\section*{Why does halving the ink loading quadruple the contact time in microcontact printing?}

\textbf{Question.} I want to print dodecanethiol from a hard PDMS (polydimethylsiloxane) stamp onto a copper film, and I need to choose the contact time. For a thick stamp loaded uniformly to a concentration $c_0$ and touching a ``perfect sink'', the time needed to deliver $G$ molecules per unit area is said to be $t=\pi G^2/(4Dc_0^2)$, where $D$ is the diffusion coefficient of the ink in the stamp. I would have expected half the ink to take twice as long, not four times as long. How does the formula follow from the diffusion equation, and where does the square come from? And how thick is ``thick'', and how good must the sink be to count as ``perfect''?

\bigskip

\textbf{Answer.} With half the loading, the same number of molecules has to be drawn from a layer twice as deep, and the time for diffusion grows as the square of the depth. Below I derive the formula with its prefactor, and then relax the thick stamp and the perfect sink one at a time, which gives a criterion for each. Your linear law will appear as the limit of slow attachment at the surface.

\subsection*{1. Premises and conventions}

Let $x$ be the distance from the contact plane, measured into the stamp, and let contact begin at $t=0$. The concentration $c(x,t)$ is the number of ink molecules per unit volume \emph{of stamp}. Write $\Gamma(t)$ for the number of molecules per unit area delivered up to time $t$, and $G$ for the target value of $\Gamma$. The premises are these.

\begin{enumerate}
\item \emph{Planar geometry.} The stamp is homogeneous, and its flat face is in full contact with the substrate. There is no lateral transport, so $c$ is a function of $x$ and $t$.
\item \emph{Fickian transport.} The ink moves by diffusion with a constant coefficient $D$. It is neither created, consumed nor trapped inside the stamp.
\item \emph{Uniform loading.} At $t=0$ the concentration is $c_0$ throughout the stamp.
\item \emph{Perfect sink.} Until the target is reached, the substrate binds and keeps each molecule that arrives, which holds the concentration at the stamp face at zero.
\item \emph{Thick stamp.} The stamp fills the half-space $x>0$, and $c$ is bounded.
\end{enumerate}

By Fick's law the flux in the $+x$ direction is $j=-D\,\partial c/\partial x$. Conservation of molecules, $\partial c/\partial t=-\partial j/\partial x$, then gives
\begin{equation}
\frac{\partial c}{\partial t}=D\,\frac{\partial^2c}{\partial x^2},
\label{eq:diffusion}
\end{equation}
and premises 3 and 4 supply the conditions
\begin{equation}
c(x,0)=c_0\quad(x>0),\qquad c(0,t)=0\quad(t>0).
\label{eq:conditions}
\end{equation}
The substrate lies on the side of negative $x$, so the flux \emph{into} it, counted as positive, is $J=-j(0,t)$. Hence
\begin{equation}
J(t)=D\left.\frac{\partial c}{\partial x}\right|_{x=0},\qquad
\Gamma(t)=\int_0^tJ(t')\,dt'.
\label{eq:definitions}
\end{equation}

\subsection*{2. The concentration profile}

The problem is linear, so $c/c_0$ does not depend on $c_0$. It is a dimensionless function of $x$, $t$ and $D$, and these three quantities have one independent dimensionless combination. We therefore put
\begin{equation}
c=c_0f(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}}.
\end{equation}
With $\partial\eta/\partial t=-\eta/(2t)$ and $\partial\eta/\partial x=1/(2\sqrt{Dt})$, the chain rule gives
\begin{equation}
\frac{\partial c}{\partial t}=-\frac{c_0\,\eta}{2t}\,f'(\eta),\qquad
D\,\frac{\partial^2c}{\partial x^2}=\frac{c_0}{4t}\,f''(\eta).
\end{equation}
The factor $c_0/t$ cancels from Eq.~\eqref{eq:diffusion}, leaving an ordinary differential equation:
\begin{equation}
f''+2\eta f'=0,\qquad f(0)=0,\qquad f(\infty)=1.
\end{equation}
The condition at $\eta=0$ is the sink. The condition at infinity is the initial loading, since $t\to0$ at fixed $x>0$ sends $\eta\to\infty$.

Multiplying by $e^{\eta^2}$ turns the equation into $(e^{\eta^2}f')'=0$, so $f'=Ae^{-\eta^2}$ with a constant $A$. Integrating from $\eta=0$, where $f$ vanishes, gives $f=A\int_0^\eta e^{-u^2}du$. The Gaussian integral from zero to infinity equals $\sqrt\pi/2$, so $f(\infty)=1$ requires $A=2/\sqrt\pi$. Thus $f$ is the error function:
\begin{equation}
c(x,t)=c_0\operatorname{erf}\!\left(\frac{x}{2\sqrt{Dt}}\right),\qquad
\operatorname{erf}\eta=\frac{2}{\sqrt\pi}\int_0^\eta e^{-u^2}\,du.
\label{eq:profile}
\end{equation}
By the uniqueness theorem for bounded solutions of the diffusion equation on a half-line with given initial and boundary values, this is the solution of Eqs.~\eqref{eq:diffusion} and \eqref{eq:conditions}.

\subsection*{3. The amount delivered}

Differentiating the profile gives
\begin{equation}
\frac{\partial c}{\partial x}=\frac{c_0}{\sqrt{\pi Dt}}\,e^{-x^2/(4Dt)},
\end{equation}
and so, by Eq.~\eqref{eq:definitions},
\begin{equation}
J(t)=c_0\sqrt{\frac{D}{\pi t}}.
\label{eq:flux}
\end{equation}
The flux diverges at $t=0$, where the concentration has a step, but the divergence is integrable. Since $\int_0^t t'^{-1/2}dt'=2\sqrt t$,
\begin{equation}
\Gamma(t)=2c_0\sqrt{\frac{Dt}{\pi}}.
\label{eq:amount}
\end{equation}

As a check, the substrate must have gained what the stamp has lost. Define $\operatorname{erfc}z=1-\operatorname{erf}z$ and its integral, which integration by parts evaluates as
\begin{equation}
\operatorname{ierfc}z=\int_z^\infty\operatorname{erfc}u\,du
=\frac{e^{-z^2}}{\sqrt\pi}-z\operatorname{erfc}z.
\label{eq:ierfc}
\end{equation}
The integrand is positive, so $\operatorname{ierfc}z$ is positive and decreases with $z$. The loss from the stamp per unit area is
\begin{equation}
\int_0^\infty(c_0-c)\,dx=2c_0\sqrt{Dt}\,\operatorname{ierfc}0=2c_0\sqrt{\frac{Dt}{\pi}},
\label{eq:loss}
\end{equation}
in agreement with Eq.~\eqref{eq:amount}.

\subsection*{4. The contact time, and why it has a square}

The contact time $t_c$ is defined by $\Gamma(t_c)=G$. Squaring Eq.~\eqref{eq:amount} gives $G^2=4c_0^2Dt_c/\pi$, that is,
\begin{equation}
\boxed{\,t_c=\frac{\pi G^2}{4Dc_0^2}\,}
\label{eq:result}
\end{equation}
under premises 1 to 5. At fixed $G$ and $D$, replacing $c_0$ by $c_0/2$ multiplies $t_c$ by four.

To see the origin of the square, introduce the length
\begin{equation}
\ell=\frac{G}{c_0},
\end{equation}
the thickness of the layer of fresh stamp that contains the required amount of ink. In terms of this length,
\begin{equation}
t_c=\frac{\pi}{4}\,\frac{\ell^2}{D},\qquad
c(x,t_c)=c_0\operatorname{erf}\!\left(\frac{x}{\sqrt\pi\,\ell}\right).
\label{eq:length}
\end{equation}
The final profile does not contain $D$. The depth of the depleted zone is fixed by the amount of ink to be removed, and $D$ sets how long the removal takes. Halving $c_0$ doubles that depth, and the time goes as its square.

The same conclusion follows from the flux. Multiplying Eqs.~\eqref{eq:flux} and \eqref{eq:amount} eliminates the time:
\begin{equation}
J=\frac{2Dc_0^2}{\pi\Gamma}.
\end{equation}
Compare two stamps at the moments when they have delivered the same amount. The one with half the loading has half the concentration drop, spread over twice the depth, and therefore a quarter of the flux. Each increment of coverage takes it four times as long.

\subsection*{5. How thick is thick?}

Keep premises 1 to 4, but let the stamp have a thickness $L$ and an impermeable back, so that $\partial c/\partial x=0$ at $x=L$. It holds $c_0L$ molecules per unit area, so for $L<\ell$ it cannot reach the target at all. For any $L$, the method of images gives
\begin{equation}
\frac{c}{c_0}=1-\sum_{n=0}^\infty(-1)^n\left[
\operatorname{erfc}\frac{2nL+x}{2\sqrt{Dt}}
+\operatorname{erfc}\frac{2(n+1)L-x}{2\sqrt{Dt}}\right].
\label{eq:images}
\end{equation}
Each complementary error function here is a shifted or mirrored solution of Eq.~\eqref{eq:diffusion}, and each vanishes as $t\to0$ for $0<x\le L$. Each bracket is symmetric under $x\to2L-x$, so its slope at $x=L$ is zero. At $x=0$ the sum telescopes to $\operatorname{erfc}0=1$, which makes $c$ vanish there. All the conditions are therefore met.

The terms fall off as a Gaussian in $n$, so we may differentiate and integrate term by term. With $z=L/\sqrt{Dt}$, the flux into the substrate is
\begin{equation}
J_L(t)=c_0\sqrt{\frac{D}{\pi t}}\left[1+2\sum_{n=1}^\infty(-1)^ne^{-n^2z^2}\right].
\end{equation}
For a constant length $a$, Eq.~\eqref{eq:ierfc} implies
\begin{equation}
\frac{d}{dt}\left[2\sqrt{Dt}\,\operatorname{ierfc}\frac{a}{\sqrt{Dt}}\right]
=\sqrt{\frac{D}{\pi t}}\;e^{-a^2/(Dt)},
\end{equation}
and the bracket vanishes as $t\to0$. Applying this with $a=nL$ gives the delivered amount
\begin{equation}
\Gamma_L(t)=\Gamma(t)\left[1+2\sqrt\pi\sum_{n=1}^\infty(-1)^n\operatorname{ierfc}(nz)\right],
\end{equation}
where $\Gamma(t)$ continues to denote the half-space result, Eq.~\eqref{eq:amount}. The series alternates and its terms decrease to zero in magnitude, so its sum lies between its first term and zero:
\begin{equation}
1-2\sqrt\pi\,\operatorname{ierfc}z<\frac{\Gamma_L(t)}{\Gamma(t)}<1.
\label{eq:slabbound}
\end{equation}

Let $t_L$ be the time at which the finite stamp reaches the target. The upper inequality shows that $t_L>t_c$. Now choose a fractional tolerance $p$ and consider the time $t=(1+p)t_c$. At that time $\Gamma=G\sqrt{1+p}$, and Eq.~\eqref{eq:length} gives $z=2L/[\ell\sqrt{\pi(1+p)}]$. The lower inequality then guarantees $\Gamma_L>G$, and hence $t_L<(1+p)t_c$, provided that
\begin{equation}
2\sqrt\pi\,\operatorname{ierfc}\!\left(\frac{2L}{\ell\sqrt{\pi(1+p)}}\right)\le1-\frac{1}{\sqrt{1+p}}.
\label{eq:thick}
\end{equation}
The left side decreases with $L/\ell$, so this is a condition of minimum thickness. For a tolerance of $1\,\%$, solving the equality numerically gives $L/\ell=1.71$. Any thicker stamp obeys Eq.~\eqref{eq:result} within that tolerance. ``Thick'' thus means thick compared with $G/c_0$, a length that grows as the loading is reduced.

\subsection*{6. How good must the sink be?}

Return to the half-space, and replace premise 4 by irreversible first-order attachment with a constant coefficient $k$, which has the dimensions of a velocity:
\begin{equation}
D\left.\frac{\partial c}{\partial x}\right|_{x=0}=k\,c(0,t).
\label{eq:robin}
\end{equation}
The combination $\phi=c-(D/k)\,\partial c/\partial x$ obeys Eq.~\eqref{eq:diffusion}, because that equation is linear with constant coefficients. It equals $c_0$ initially and vanishes at $x=0$. These are the conditions already solved, so we take $\phi=c_0\operatorname{erf}\eta$. The bounded solution of the first-order equation that links $c$ to $\phi$ is
\begin{equation}
c(x,t)=\frac kD\int_0^\infty e^{-ky/D}\,\phi(x+y,t)\,dy.
\end{equation}
Integrating by parts and completing the square in the exponent gives
\begin{equation}
c=c_0\left[\operatorname{erf}\eta+e^{2\eta s+s^2}\operatorname{erfc}(\eta+s)\right],
\qquad s=k\sqrt{\frac tD}.
\end{equation}
By Eq.~\eqref{eq:robin} the flux into the substrate is $kc_0e^{s^2}\operatorname{erfc}s$. With $dt=(2D/k^2)\,s\,ds$, its time integral is
\begin{equation}
\Gamma_k(t)=\frac{c_0D}{k}\,g(s),\qquad
g(s)=e^{s^2}\operatorname{erfc}s-1+\frac{2s}{\sqrt\pi},
\label{eq:kinetic}
\end{equation}
as follows from $g(0)=0$ and $g'(s)=2s\,e^{s^2}\operatorname{erfc}s$. The time $t_k$ at which the target is reached is therefore fixed by
\begin{equation}
g(s)=\mathrm{Da},\qquad \mathrm{Da}=\frac{k\ell}{D}=\frac{kG}{Dc_0},
\end{equation}
which defines the Damk\"ohler number of the problem.

The last term of $g$ contributes $2c_0\sqrt{Dt/\pi}$ to $\Gamma_k$, which is the perfect-sink amount $\Gamma(t)$. For $s>0$ the first term lies between zero and one, because
\begin{equation}
e^{s^2}\operatorname{erfc}s=\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2-2su}\,du.
\end{equation}
Consequently
\begin{equation}
\Gamma(t)-\frac{c_0D}{k}<\Gamma_k(t)<\Gamma(t).
\end{equation}
At $t_c$ the target has not yet been reached. It has been passed by the time $\Gamma$ equals $G+c_0D/k=G(1+1/\mathrm{Da})$. Since $\Gamma$ grows as $\sqrt t$,
\begin{equation}
t_c<t_k<t_c\left(1+\frac{1}{\mathrm{Da}}\right)^2.
\label{eq:sinkbound}
\end{equation}
``Perfect'' thus means $\mathrm{Da}\gg1$. Halving the loading doubles $\mathrm{Da}$, so applying the bounds to both loadings gives
\begin{equation}
\frac{4}{(1+1/\mathrm{Da})^2}<\frac{t_k(c_0/2)}{t_k(c_0)}<4\left(1+\frac{1}{2\,\mathrm{Da}}\right)^2,
\label{eq:ratio}
\end{equation}
where $\mathrm{Da}$ is evaluated at the full loading.

In the opposite limit, $\mathrm{Da}\to0$, the root $s$ is small and $g(s)=s^2+O(s^3)$. Then $s^2\simeq\mathrm{Da}$, or
\begin{equation}
t_k\simeq\frac{G}{kc_0}.
\end{equation}
This is the law you expected. In this limit the concentration at the stamp face stays close to $c_0$, the flux stays close to $kc_0$, and half the ink takes twice as long.

Solving $g(s)=\mathrm{Da}$ numerically at both loadings connects the two limits. The figure shows the resulting ratio $t_k(c_0/2)/t_k(c_0)$ for a thick stamp against $\mathrm{Da}$ at the full loading, with the same $G$, $D$ and $k$ for both loadings. The ratio rises smoothly from two, where attachment limits the delivery, to four, where diffusion does, and it passes three at a $\mathrm{Da}$ of order one.

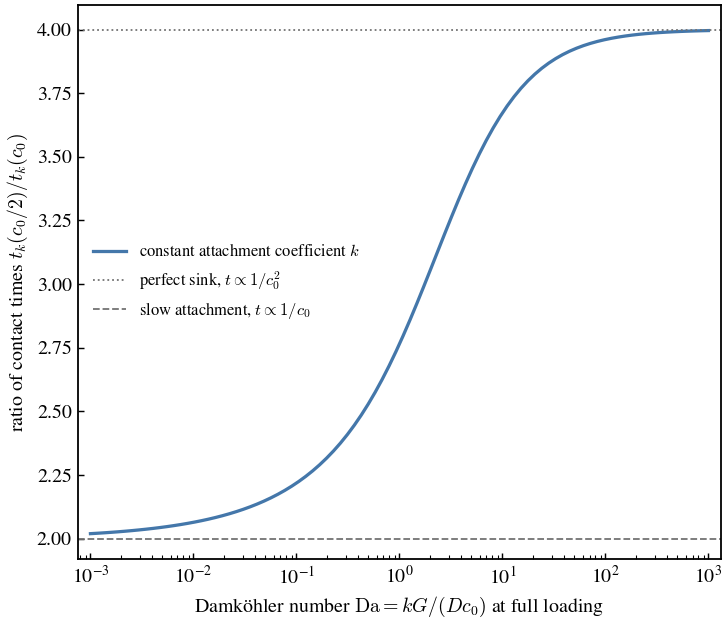

The bounds \eqref{eq:sinkbound} and \eqref{eq:ratio} extend to a surface whose attachment coefficient falls as it fills, provided that $k(t)\ge k_{\min}>0$ until the target is reached. Let $c$ be the concentration in that case, and $c_*$ the concentration for the constant coefficient $k_{\min}$. Their difference $w=c_*-c$ obeys the diffusion equation, starts at zero, and satisfies
\begin{equation}
k_{\min}w-D\,\frac{\partial w}{\partial x}=(k-k_{\min})\,c\ge0\qquad\text{at }x=0.
\end{equation}
The maximum principle then gives $w\ge0$. The same principle shows that $c$ lies above the perfect-sink profile \eqref{eq:profile}, since its boundary value is positive. The delivered amount is $\int_0^\infty(c_0-c)\,dx$, so it lies between the amounts for constant $k_{\min}$ and for the perfect sink. Both bounds therefore hold with $\mathrm{Da}$ formed from $k_{\min}$.

\subsection*{7. Numerical illustration}

Represent dodecanethiol in hard PDMS on copper by a model with the following assumed round parameters. The results belong to this model and are not measured properties of those materials.

\begin{itemize}
\item Diffusion coefficient in the stamp: $D=50\ \mu\mathrm{m^2/s}$.
\item Target surface density on the metal: $G=5$ molecules per $\mathrm{nm^2}$.
\item Loading: $2$ mol per cubic metre of stamp, which on multiplication by Avogadro's constant gives $c_0=1.20 \times 10^{18}\ \mathrm{cm^{-3}}$.
\item Stamp thickness, with an impermeable back: $L=40\ \mu\mathrm{m}$.
\item Lower limit of the attachment coefficient up to the target: $k_{\min}=1\ \mathrm{mm/s}$.
\end{itemize}

The required ink is contained in a layer of thickness $\ell=G/c_0=4.15\ \mu\mathrm{m}$, and Eq.~\eqref{eq:length} gives
\begin{equation}
t_c=\frac{\pi\,(4.15\ \mu\mathrm{m})^2}{4\times50\ \mu\mathrm{m^2/s}}=0.271\ \mathrm{s}.
\end{equation}
The table sets this case beside the one with half the loading.

\begin{center}
\begin{tabular}{lcc}
\hline
 & full loading & half loading\\
\hline
$\ell$ ($\mu$m) & $4.15$ & $8.30$\\
$t_c$ (s) & $0.271$ & $1.08$\\
$L/\ell$ & $9.64$ & $4.82$\\
$\mathrm{Da}=k_{\min}\ell/D$ & $83.0$ & $166$\\
upper bound on $t_k/t_c-1$ (\%) & $2.42$ & $1.21$\\
\hline
\end{tabular}
\end{center}

Both values of $L/\ell$ exceed the threshold $1.71$ from Eq.~\eqref{eq:thick}, so the finite thickness, taken by itself, lengthens either time by less than $1\,\%$. The finite attachment rate, taken by itself, lengthens the times by less than the percentages in the last row, and by Eq.~\eqref{eq:ratio} it leaves their ratio between $3.905$ and $4.048$. For the thick stamp on a perfect sink the ratio is four: halving the loading raises the model's contact time from $0.271$ s to $1.08$ s.